# Inferring layer coefficients from the temperature drift of a coated acoustic plate

## Readings and premises

A LiNbO$_3$ plate with free faces vibrates in its first thickness mode. It is measured bare, then again with an SiO$_2$ overlayer. The task is to find the stiffness of each layer and the temperature coefficient of that stiffness.

All readings below were made for this exercise and rounded as data are. They describe a model stack. Here 1 ppm is $10^{-6}$, and TCF means $(1/f)\,df/dT$ at the reference temperature.

| Quantity | Reading | Standard error |
|---|---|---|
| Plate thickness $d_1$ | 500 nm | 2 nm |
| Overlayer thickness $d_2$ | 180 nm | 2 nm |
| Bare frequency $f_0$ | 7.200 GHz | 0.005 GHz |
| Coated frequency $f_1$ | 5.711 GHz | 0.005 GHz |
| Bare TCF, $F_0$ | -80.0 ppm/K | 0.5 ppm/K |
| Coated TCF, $F_1$ | -44.6 ppm/K | 0.5 ppm/K |

The six errors are independent. The densities are assumed: $\rho_1=$ 4.6 g/cm³ for the plate and $\rho_2=$ 2.2 g/cm³ for the overlayer.

The model has these premises:

- The motion is one-dimensional, lossless and of a single polarisation. The electrodes have no mass or stiffness.
- The frequencies are parallel resonances. The external alternating current is then zero, so the alternating electric displacement along the thickness is zero as well. The plate stiffness $c_1$ is therefore the piezoelectrically stiffened one, at constant electric displacement.
- Both layers share one lateral area $A$, with $\beta=(1/A)\,dA/dT$. The plate's coefficients and $\beta$ are the same before and after coating.

## The energy-weighted coefficient

In layer $i$, let $s$ run from 0 to 1 across the thickness $d_i$. For a displacement amplitude $u(s)$, the Rayleigh quotient is

$$
\omega^2=\frac{\sum_i (c_i/d_i)\int_0^1 (du/ds)^2\,ds}{\sum_i \rho_i d_i\int_0^1 u^2\,ds}.
$$

The common area cancels. The quotient is stationary at the true mode, so a change of mode shape does not contribute to first order. It is enough to differentiate the prefactors at fixed $u(s)$.

Let $U_i$ be layer $i$'s fraction of the total strain energy and $T_i$ its fraction of the total kinetic energy, so that $\sum_i U_i=\sum_i T_i=1$. Let $\alpha_i$ be the thickness expansion coefficient, $\mathrm{TC}c_i=(1/c_i)\,dc_i/dT$ and $\mathrm{TC}\rho_i=(1/\rho_i)\,d\rho_i/dT$. Half the logarithmic derivative of $\omega^2$ is

$$
\mathrm{TCF}=\tfrac12\sum_i\left[U_i(\mathrm{TC}c_i-\alpha_i)-T_i(\mathrm{TC}\rho_i+\alpha_i)\right].
$$

Mass conservation keeps $\rho_i d_i A$ constant, hence $\mathrm{TC}\rho_i+\alpha_i=-\beta$ in both layers. The kinetic fractions then sum to 1 and drop out:

$$
\mathrm{TCF}=U_1\tau_1+U_2\tau_2,\qquad
\tau_i=\tfrac12(\mathrm{TC}c_i-\alpha_i+\beta).
$$

Each $\tau_i$ is the TCF that layer $i$ would have as a free plate on its own, with the same $\beta$. The stack's TCF is their mean, weighted by strain energy.

The bare plate has $U_1=1$, so $\tau_1=F_0$. The coated plate then gives

$$
\tau_2=F_0+\frac{F_1-F_0}{U_2}.
$$

What remains is to obtain $U_2$ from the readings.

## Strain fraction from a frequency ratio

Measure $s$ in each layer from its free face. The standing waves are $u_i=A_i\cos(\varphi_i s)$, with $\varphi_i=\omega d_i\sqrt{\rho_i/c_i}$ and acoustic impedance $Z_i=\sqrt{\rho_i c_i}$. Continuity of displacement and stress at the interface requires

$$
A_1\cos\varphi_1=A_2\cos\varphi_2,\qquad
Z_1A_1\sin\varphi_1=-Z_2A_2\sin\varphi_2 .
$$

Division gives $Z_1\tan\varphi_1+Z_2\tan\varphi_2=0$.

The bare plate resonates at $\varphi_1=\pi$, so in the coated plate $\varphi_1=\pi r$ with $r=f_1/f_0$. Moreover, $Z_i=\omega\rho_i d_i/\varphi_i$. With the mass ratio $\mu=\rho_2d_2/(\rho_1d_1)$, the resonance condition becomes

$$
\frac{\tan\varphi_2}{\varphi_2}=-\frac{\tan(\pi r)}{\mu\,\pi r}.
$$

The readings give $r=$ 0.7932 and $\mu=$ 0.1722. Since $r$ lies between 1/2 and 1, the plate contains one displacement node. The first thickness mode has one node in all, so the overlayer has none and $0<\varphi_2<\pi/2$. On that interval the left side rises from 1 without bound. The right side is 1.771, so there is one root: $\varphi_2=$ 1.094.

The peak strain energy per area in layer $i$ is

$$
S_i=\tfrac12\omega Z_i\varphi_iA_i^2\int_0^1\sin^2(\varphi_i s)\,ds
=\tfrac14\omega Z_iA_i^2\sin\varphi_i\cos\varphi_i\;g_i,
$$

$$
g_i=\frac{2\varphi_i}{\sin2\varphi_i}-1 .
$$

Multiplying the two interface conditions shows that $Z_iA_i^2\sin\varphi_i\cos\varphi_i$ has equal size and opposite sign in the two layers. Therefore $S_2/S_1=-g_2/g_1$, and

$$
U_2=\frac{g_2}{g_2-g_1}.
$$

Here $g_1=$ −6.173 and $g_2=$ 1.686, which gives $U_2=$ 0.2145. No stiffness had to be known in advance.

## Inferred parameters

The bare resonance gives $c_1=\rho_1(2d_1f_0)^2$. The phase in the overlayer gives $c_2=\rho_2(2\pi f_1d_2/\varphi_2)^2$. The layer coefficients are $\tau_1=$ -80.0 ppm/K and $\tau_2=$ 85.0 ppm/K.

To separate stiffness drift from expansion, use

$$
\mathrm{TC}c_i=2\tau_i+\alpha_i-\beta .
$$

The expansion coefficients are assumed: $\alpha_1=$ 8.0 ppm/K, $\alpha_2=$ 1.0 ppm/K and $\beta=$ 10.0 ppm/K.

| Parameter | Plate | Overlayer |
|---|---|---|
| Stiffness | 238 GPa | 76.6 GPa |
| TC of stiffness | -162.0 ppm/K | 161.1 ppm/K |

These values belong to the model stack and rest on its assumed densities and expansion coefficients.

## How data errors reach the strain fraction

Errors are carried to first order, with densities and expansion coefficients held fixed. Taking the logarithm of $\tan\varphi/\varphi$ and differentiating gives

$$
\frac{d\ln|\tan\varphi/\varphi|}{d\ln\varphi}=\frac{2\varphi}{\sin2\varphi}-1=g .
$$

The function that sets the energy fractions also sets the sensitivity of the phase. Differentiating the resonance condition yields

$$
\delta\ln\varphi_2=\frac{g_1\,\delta\ln r-\delta\ln\mu}{g_2}.
$$

From the expression for $U_2$,

$$
\delta\ln U_2=U_1\left(\frac{\delta g_2}{g_2}-\frac{\delta g_1}{g_1}\right).
$$

Define $h_i=\varphi_i\,dg_i/d\varphi_i=(1+g_i)(1-2\varphi_i\cot2\varphi_i)$, so that $\delta g_i=h_i\,\delta\ln\varphi_i$. Then

$$
\delta\ln U_2=K_r\,\delta\ln r+K_\mu\,\delta\ln\mu,
$$

$$
K_r=U_1\left(\frac{h_2g_1}{g_2^2}-\frac{h_1}{g_1}\right),\qquad
K_\mu=-\frac{U_1h_2}{g_2^2}.
$$

The values are $K_r=$ −13.3 and $K_\mu=$ −1.90. A relative error in the frequency ratio is thus multiplied by a larger factor than one in the mass ratio.

For a thin overlayer, $g_2\to2\varphi_2^2/3$, $h_2\to4\varphi_2^2/3$ and $U_1\to1$. Hence $K_\mu\to-3/\varphi_2^2$, which grows without bound as the overlayer thins. In that limit the resonance condition tends to $\mu=-\tan(\pi r)/(\pi r)$. The frequency then gives the overlayer's mass but not its stiffness.

## Error budget

Varying the formula for $\tau_2$ gives

$$
\delta\tau_2=\left(1-\frac1{U_2}\right)\delta F_0+\frac{\delta F_1}{U_2}-(\tau_2-\tau_1)\,\delta\ln U_2 .
$$

Insert $\delta\ln r=\delta f_1/f_1-\delta f_0/f_0$ and $\delta\ln\mu=\delta d_2/d_2-\delta d_1/d_1$. Each reading then contributes one independent term:

| Source | Contribution to the error of $\tau_2$ (ppm/K) |
|---|---|
| Bare TCF | 1.8 |
| Coated TCF | 2.3 |
| Bare frequency | 1.5 |
| Coated frequency | 1.9 |
| Plate thickness | 1.3 |
| Overlayer thickness | 3.5 |
| Root of summed squares | 5.3 |

The overlayer thickness contributes the most. For this data set, a better thickness reading is the first improvement to make.

Since $\mathrm{TC}c_i$ contains $2\tau_i$, its standard error is twice that of $\tau_i$: 1.0 ppm/K for the plate and 10.7 ppm/K for the overlayer. An error in the assumed $\alpha_i$ would add directly to $\mathrm{TC}c_i$, and one in $\beta$ would subtract.

For the stiffnesses,

$$
\delta\ln c_1=2\left(\frac{\delta d_1}{d_1}+\frac{\delta f_0}{f_0}\right),
$$

$$
\delta\ln c_2=\frac{2}{U_2}\frac{\delta f_1}{f_1}+\frac{2g_1}{g_2}\frac{\delta f_0}{f_0}
+2\left(1+\frac1{g_2}\right)\frac{\delta d_2}{d_2}-\frac{2}{g_2}\frac{\delta d_1}{d_1}.
$$

The first coefficient in $\delta\ln c_2$ uses $1-g_1/g_2=1/U_2$. Adding the independent terms in quadrature gives standard errors of 1.9 GPa for $c_1$ and 2.8 GPa for $c_2$.

## From the inferred values to a compensated stack

The TCF vanishes when the overlayer's strain fraction is

$$
U_2^*=\frac{-\tau_1}{\tau_2-\tau_1}=\frac{-F_0U_2}{F_1-F_0}.
$$

The second form contains the readings directly, so it accounts for the fact that $\tau_1$ and $\tau_2$ share the error of $F_0$:

$$
\delta\ln U_2^*=\delta\ln U_2+\frac{F_1\,\delta F_0}{F_0(F_1-F_0)}-\frac{\delta F_1}{F_1-F_0}.
$$

The result is $U_2^*=$ 0.485 with standard error 0.015.

To turn this into a thickness, hold the layer properties fixed. The impedance ratio is $\zeta=Z_2/Z_1=-\tan\varphi_1/\tan\varphi_2=$ 0.392. A new overlayer thickness gives new phases $\varphi_1^*$ and $\varphi_2^*$, which satisfy

$$
\tan\varphi_2^*=-\frac{\tan\varphi_1^*}{\zeta},\qquad
\frac{g_2^*}{g_2^*-g_1^*}=U_2^* .
$$

They are met at $\varphi_1^*=$ 2.076 and $\varphi_2^*=$ 1.357. Because $\varphi_2/\varphi_1$ is proportional to $d_2$ at fixed plate thickness,

$$
d_2^*=d_2\,\frac{\varphi_2^*\,\varphi_1}{\varphi_2\,\varphi_1^*}.
$$

The model stack therefore has zero first-order TCF at a nominal overlayer thickness of 268 nm, with its first mode at 4.76 GHz.

Overlayer thickness is varied in the plot of the stack's TCF, with the plate thickness fixed at 500 nm and the layer properties at their inferred values. The curve rises from near the bare plate's TCF, passes through the coated reading used to infer $\tau_2$, and crosses zero at $d_2^*=$ 268 nm. Thinner overlayers leave the TCF negative, and thicker ones in the plotted range make it positive.

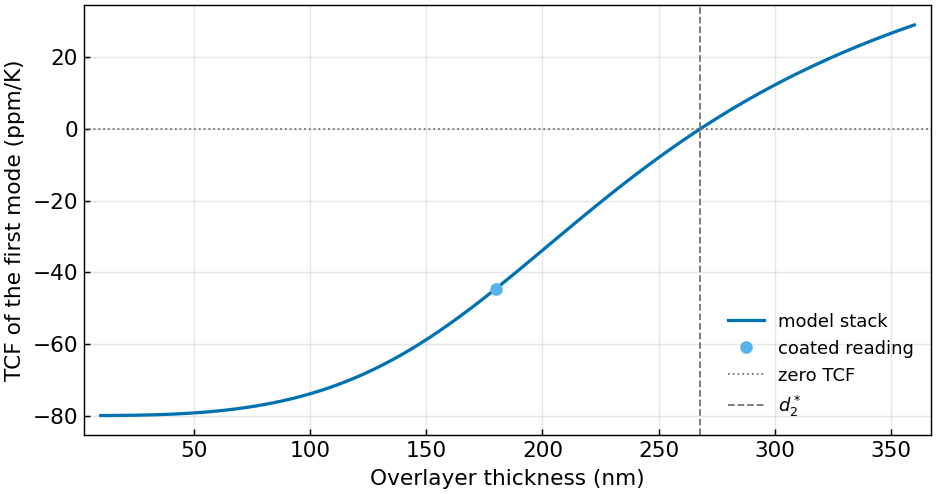

